INTERFACE TEMPERATURE OF A METAL FILM RESOLIDIFYING AT 5 m/s

PROBLEM

A laser pulse melts the upper part of a model metal film on a wafer. During the pulse, a flat interface between solid and liquid moves down into the solid at 5 m/s. After the pulse, the interface moves back toward the surface at the same speed, and the film resolidifies. The metal is pure, and both phases are at the same pressure.

Data for the model film:

Interface speed in both directions (given): w = 5 m/s
Melting temperature (assumed): Tm = 900 K
Latent heat per atom (assumed): L = 0.11 eV
Activation energy for an atom to join the solid (assumed): Q = 0.15 eV
Kinetic prefactor (assumed): v0 = 2000 m/s
Tolerance for part (e) (given): ε = 5 %

Take L, Q and v0 as independent of temperature.

Conventions: the velocity v is positive when the solid grows and negative when it melts. T is the temperature of the interface, and k is the Boltzmann constant. The undercooling is ΔT = Tm − T. The superheating is S = T − Tm.

(a) Derive the linear relation between v and ΔT near Tm, and compute its slope M.
(b) Find the undercooling during resolidification from the linear relation.
(c) Find the superheating during melting in the same way.
(d) Derive the leading correction to both results, and compare with a numerical solution of the full rate law.
(e) Find the speed at which the leading correction reaches the tolerance ε.

SOLUTION

Step 1. The driving force

Let Δμ be the chemical potential of the liquid minus that of the solid, per atom. The solid grows when Δμ is positive.

Stop and predict: what is Δμ at T = Tm, and which sign does it take below Tm?

At Tm the two phases coexist, so Δμ = 0. At constant pressure, the temperature derivative of a chemical potential is minus the entropy per atom. Hence

dΔμ/dT = −(entropy of liquid − entropy of solid).

At Tm the entropy difference is L/Tm. A latent heat independent of temperature means equal heat capacities in the two phases, so the entropy difference keeps this value at other temperatures. Integration from Tm to T gives

Δμ = L (Tm − T)/Tm.

This is positive below Tm, zero at Tm and negative above it.

Step 2. The rate law

At each interface site, atoms pass from liquid to solid at the rate

Γ₊ = ν exp(−Q/kT),

where ν is an attempt frequency. Detailed balance fixes the reverse rate:

Γ₋ = Γ₊ exp(−Δμ/kT).

Each net attachment per site moves the interface by one layer spacing d. The velocity is therefore v = d (Γ₊ − Γ₋). With v0 = d ν,

v = v0 exp(−Q/kT) [1 − exp(−L (Tm − T)/(k T Tm))].     (1)

The same equation covers melting: above Tm the exponential in the bracket exceeds 1, and v is negative.

Step 3. The slope at the melting point

Equation (1) is a product of a mobility factor, v0 exp(−Q/kT), and a bracket. Both depend on T.

Stop and predict: does the temperature dependence of the mobility factor contribute to the slope of v at Tm?

Apply the product rule. The derivative of the mobility factor is multiplied by the bracket, and the bracket is zero at Tm. This term vanishes. What remains is the mobility factor at Tm times the derivative of the bracket.

To first order in ΔT, the argument of the exponential in the bracket is −L ΔT/(k Tm²), because replacing T by Tm in the denominator changes terms of second order. With 1 − exp(−y) = y + … the bracket becomes L ΔT/(k Tm²). The result is

v = M ΔT,   M = v0 exp(−Q/(k Tm)) L/(k Tm²).     (2)

Check the units: L/k is a temperature, so L/(k Tm²) has the unit 1/K. Multiplied by v0 in m/s, it gives M in m/(s K).

Step 4. The value of M

Start with the thermal energy at the melting point:

k Tm = 77.6 meV.

Two dimensionless ratios contain Q and L:

a = Q/(k Tm) = 0.15 eV / 0.0776 eV = 1.93
b = L/(k Tm) = 0.11 eV / 0.0776 eV = 1.42

The mobility factor at Tm is

v0 exp(−a) = 2000 m/s × 0.145 = 289 m/s.

Since L/(k Tm²) = b/Tm,

M = 289 m/s × 1.42 / 900 K = 0.456 m/(s K).

This answers part (a). Each kelvin of undercooling adds 0.456 m/s to the growth velocity in the linear relation.

Step 5. Undercooling during resolidification

Stop and predict: the speed is known and the temperature is sought. Is the interface above or below Tm while the solid grows?

Growth means v = +w, so equation (2) gives a positive ΔT:

ΔT = w/M = 5 m/s / 0.456 m/(s K) = 11.0 K.

The interface temperature in the linear relation is

T = Tm − ΔT = 889.0 K.

This answers part (b). The driving force at this undercooling is

Δμ = L ΔT/Tm = 1.34 meV,

which is a fraction 0.0173 of k Tm.

Step 6. Superheating during melting

Stop and predict: must a new slope be calculated for T > Tm?

Equation (1) is differentiable at Tm, so its slope is the same on both sides. Melting at speed w means v = −w. Equation (2) then gives ΔT = −w/M, or

S = w/M = 11.0 K.

The interface temperature during melting is

T = Tm + S = 911.0 K.

This answers part (c). To first order, the interface lies as far above Tm during melting as it lies below Tm during resolidification at the same speed.

Step 7. The leading correction

Stop and predict: the mobility factor grows with temperature. Which of the two processes would you expect to need the larger departure from Tm at equal speed?

To find out, carry the expansion one order further. Define

s = (Tm − T)/T.

Then Tm/T = 1 + s, and equation (1) becomes, without approximation,

v = v0 exp(−a) exp(−a s) [1 − exp(−b s)].     (3)

Expand the two factors that depend on s:

exp(−a s) = 1 − a s + …
1 − exp(−b s) = b s (1 − b s/2 + …)

Their product is b s [1 − (a + b/2) s + …].

Now return to the undercooling by means of θ = ΔT/Tm. The two variables are related by s = θ/(1 − θ) = θ + θ² + …. Insert this and keep terms up to θ²:

v = M Tm θ (1 − g θ),   g = a + b/2 − 1.     (4)

Here M Tm = v0 exp(−a) b, in agreement with equation (2). The three parts of g have separate origins. The term a comes from slower attachment at lower temperature. The term b/2 comes from the curvature of the bracket. The term −1 comes from the factor 1/T that multiplies the driving force.

For the model film,

g = 1.93 + 1.42/2 − 1 = 1.64.

Next, solve equation (4) for θ. Let u = v/(M Tm). To second order,

θ = u + g u².

Substitution confirms it: θ − g θ² = u + g u² − g u² = u, up to terms of third order.

Stop and predict: what happens to each of the two terms when v changes sign?

The first term changes sign and the second does not. For growth and melting at the same speed w, this gives

ΔT = (w/M) [1 + g w/(M Tm)]     (resolidification)
S = (w/M) [1 − g w/(M Tm)]     (melting)

The relative correction is

g w/(M Tm) = 1.64 × 5 m/s / (0.456 m/(s K) × 900 K) = 0.0200.

The corrected values are

ΔT = 11.19 K,
S = 10.75 K.

Because g is positive here, resolidification needs the larger departure from Tm.

Step 8. Comparison with the full rate law

Equation (1) can be solved numerically for T at v = +w and at v = −w. First determine which root to take.

Stop and predict: does the growth velocity keep rising as the interface gets colder?

Differentiate equation (3) with respect to s. The derivative has the sign of

(a + b) exp(−b s) − a.

It is positive as long as exp(b s) < 1 + b/a. Since b/a = L/Q, the growth velocity peaks at

s = (1/b) ln(1 + L/Q).

For the model film, the peak lies at an undercooling of 251 K and has the height 57.8 m/s. The speed w is below this height. Equation (1) therefore has two roots for growth, one on each side of the peak. The root that goes to zero undercooling as the speed goes to zero is on the warm side, and it is the one to compare with the linear relation.

For melting, s is negative and exp(−b s) exceeds 1. The derivative is then positive throughout, so the melting root is unique.

The interface temperature T is varied across Tm = 900 K in the figure, which shows v from equations (1), (2) and (4) with L = 0.11 eV, Q = 0.15 eV and v0 = 2000 m/s held fixed. All three curves have the same slope at Tm, and the full rate law lies below the straight line on both sides, so growth is slower and melting faster than the linear relation predicts. Far below Tm the full law passes through its peak, while the straight line keeps rising.

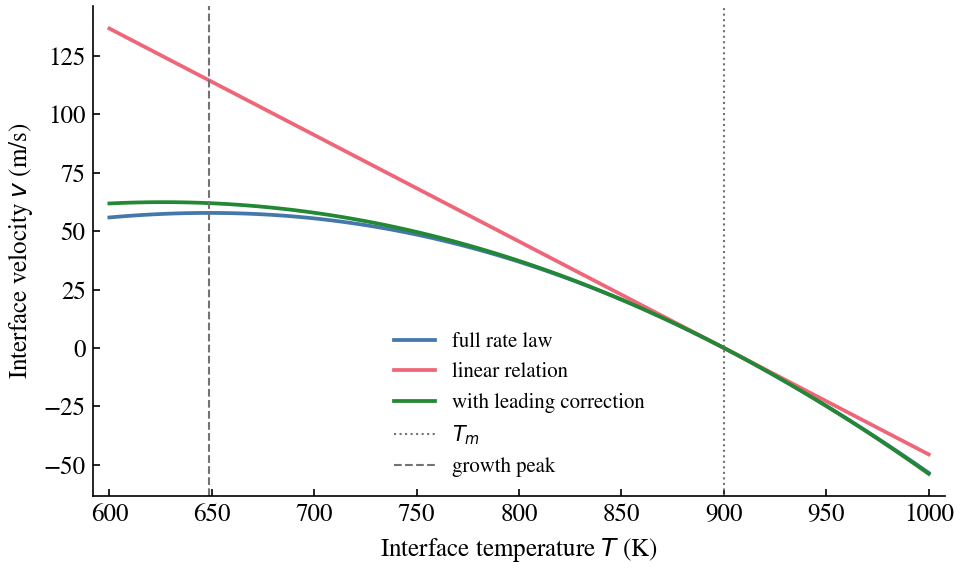

The three levels of calculation give:

Resolidification, ΔT
  linear relation: 10.97 K
  with leading correction: 11.19 K
  full rate law: 11.20 K

Melting, S
  linear relation: 10.97 K
  with leading correction: 10.75 K
  full rate law: 10.76 K

This answers part (d). Relative to the linear relation, the full law changes the undercooling by 2.1 % and the superheating by −1.9 %.

Stop and predict: what happens to the correction if you add the undercooling and the superheating?

The terms with g cancel in the sum:

ΔT + S = 2w/M, up to terms of third order in w.

The total temperature difference between the melting interface and the resolidifying interface is 21.95 K from this formula and 21.97 K from the full law. The sum of the two shifts thus gives M without the second-order error that each shift has on its own.

Step 9. A check through the two opposing flows

The net speed is a difference between attachment and detachment. Evaluate both at the interface temperature from the full law, T = 888.8 K:

attachment: d Γ₊ = v0 exp(−Q/kT) = 282.1 m/s
detachment: d Γ₋ = d Γ₊ exp(−Δμ/kT) = 277.1 m/s

Stop and predict: what must their difference be?

The difference is 5.0 m/s, the stated growth speed. Resolidification at this speed uses a fraction 0.0177 of the attachment flow as net growth. This fraction equals 1 − exp(−Δμ/kT), the bracket in equation (1).

Step 10. The speed that reaches the tolerance

Stop and predict: the relative correction is g w/(M Tm). How does it depend on the speed?

It is proportional to w. Setting it equal to ε gives

w_ε = ε M Tm/g.

For ε = 5 %,

w_ε = 0.0500 × 0.456 m/(s K) × 900 K / 1.64 = 12.5 m/s.

This answers part (e). The speed in the problem lies below w_ε, so its leading correction lies within the tolerance.

RESULTS FOR THE MODEL FILM

(a) M = v0 exp(−Q/(k Tm)) L/(k Tm²) = 0.456 m/(s K)
(b) Undercooling from the linear relation: 11.0 K
(c) Superheating from the linear relation: 11.0 K
(d) Full rate law: undercooling 11.2 K, superheating 10.8 K
(e) Speed at which the leading correction reaches 5 %: 12.5 m/s